A phosphorus ion enters amorphous silicon and meets the atoms one at a time. The collisions are calculated with an inverse-square repulsive potential, its strength set so that the mean loss to atoms is 400 eV per nanometre at any ion energy. Real, screened atoms follow this only approximately. The impact parameter $b$ is the distance by which the ion would miss the atom if nothing deflected it.

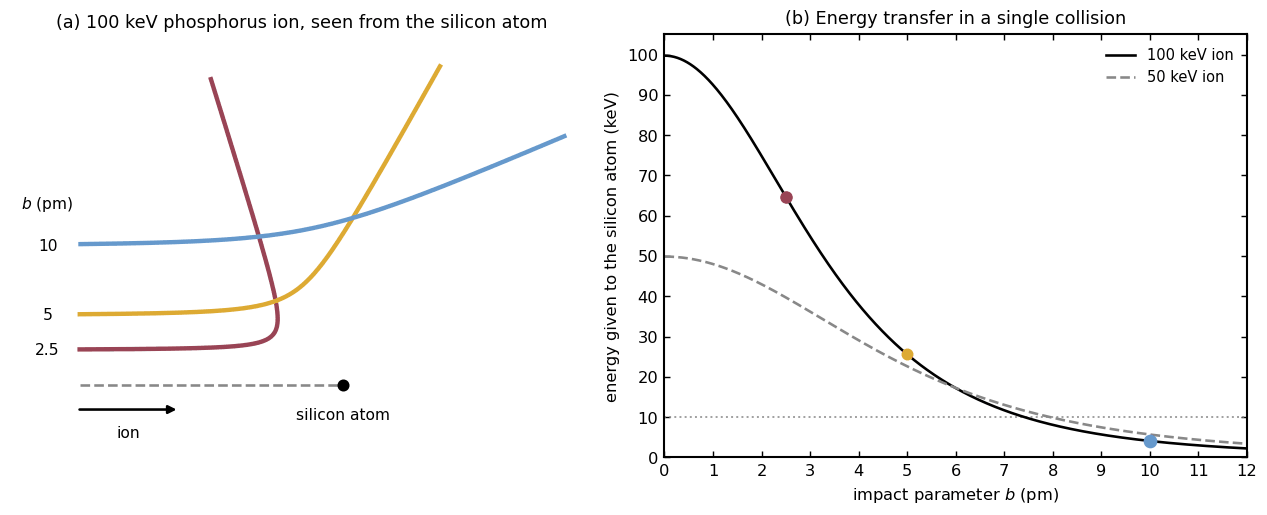

**1. The dark red path in (a) ends up heading left. Does this ion travel backwards through the solid?**

No. Panel (a) is drawn from the silicon atom, which is itself knocked forward. The path shows the ion's motion relative to that recoiling atom.

To return to the solid's frame, treat the two masses (31 u and 28 u) as equal. The ion's velocity is then the sum of two equally long parts: the steady velocity of the centre of mass, and a part turned through the angle $\theta$ seen in (a). The sum points halfway between them, so the ion turns by $\theta/2$. Measured from the arrow's direction, the dark red path turns by roughly 107°, which makes the real deflection a little over 50°, still forwards.

The same angle gives the energy transfer, close to $\sin^2(\theta/2)$ of the ion's energy. Compare that with the height of the dark red marker in (b).

**2. How far does a 100 keV ion travel, on average, between collisions that cost it more than 10 keV?**

Find where the solid curve meets the dotted line. Every atom passed more closely than this $b$ takes more than 10 keV, so each atom presents a disc of area $\pi b^2$, about 175 pm², or $1.75\times10^{-4}$ nm². With $n = 50$ atoms per nm³, the mean distance between such hits is

$$\lambda=\frac{1}{n\pi b^2}=\frac{1}{50\times1.75\times10^{-4}}\ \text{nm}\approx 114\ \text{nm}.$$

This is the distance at a fixed energy of 100 keV. The whole track, with the drag from electrons included, is only about 170 nm long. An ion therefore has room for just one or two such hits, and chance decides when they come. That is a good reason for identical ions to stop at quite different depths.

**3. Once the ion has slowed to 50 keV, do these hits become rarer?**

They become slightly more frequent. The dashed curve meets the dotted line farther to the right, so the disc is larger, and $\lambda$ falls to about 100 nm. A slower ion is deflected more strongly at a given $b$, and in distant passes this outweighs its smaller supply of energy.

The answer depends on the threshold. Move the dotted line up to 30 keV and the order of the two intersections is reversed: the slower ion now has the smaller disc. The changeover lies at the height where the curves cross. Hits above that energy are equally frequent for both ions.

**4. Which collisions account for most of the 100 keV ion's energy loss to atoms?**

The height of the curve has to be weighted by the area available at each $b$. Divide the disc around an atom into rings 2 pm wide, and read the solid curve at the middle of each, at $b$ = 1, 3, 5 and 7 pm. The ring areas are $4\pi$, $12\pi$, $20\pi$ and $28\pi$ pm², so the sum of energy times area is

$$\pi\,(4\times92+12\times55+20\times26+28\times12)\approx5900\ \text{keV pm}^2.$$

Multiplied by $n = 50\times10^{-6}$ nm⁻¹ pm⁻², this gives about 0.30 keV/nm, or 300 eV/nm.

The largest term comes from the second ring, not from the nearly head-on hits at the top of the curve, whose target is too small. The sum also stops at 8 pm, while the full loss is 400 eV/nm. The missing 100 eV/nm, roughly a quarter, must come from the low tail of the curve, including the part beyond the right edge of the panel. Each of those passes transfers little, but the area they cover is large.